# Choosing a pulse staircase for a flash memory cell

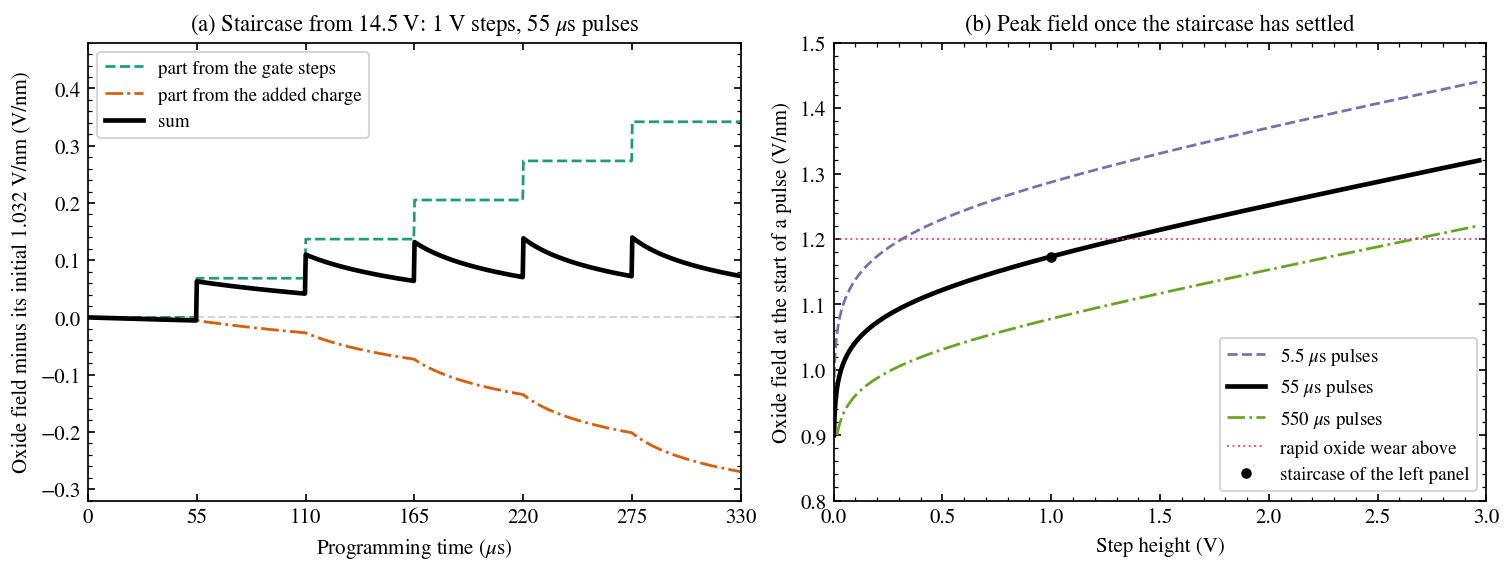

**Need.** Electrons tunnel through a 9.8 nm oxide onto a floating gate and raise the cell's threshold voltage. Add 6 V of threshold in the least pulse time, keeping the peak field at least 0.02 V/nm below the dotted wear line. Steps come in multiples of 0.2 V.

**Gain per pulse.** In panel (a), the last two black peaks are equally high: each pulse now raises the threshold by the full step. Earlier pulses gain less. To skip them, start at the settled peak, 0.14 V/nm higher. Each gate volt adds 0.068 V/nm, so start 2.1 V higher, at 16.6 V.

**Comparison.** In panel (b), the 5.5 µs curve at 0.2 V is about as high as the black dot. Both staircases can therefore start at 16.6 V and gain a full step per pulse:

- 0.2 V, 5.5 µs: 30 pulses, 165 µs
- 1 V, 55 µs: 6 pulses, 330 µs

With 550 µs pulses, even one pulse takes longer.

**Choice: 0.2 V steps, 5.5 µs pulses, from 16.6 V.** The modelled peak stays 0.024 V/nm below the line; 0.4 V steps would cross it.

**Timing margin.** The choice needs 24 more pulses, so it stays faster only if the pause for checking after each pulse is below $165/24 \approx 7$ µs.

Timing: the calculation behind this needed 0.03 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
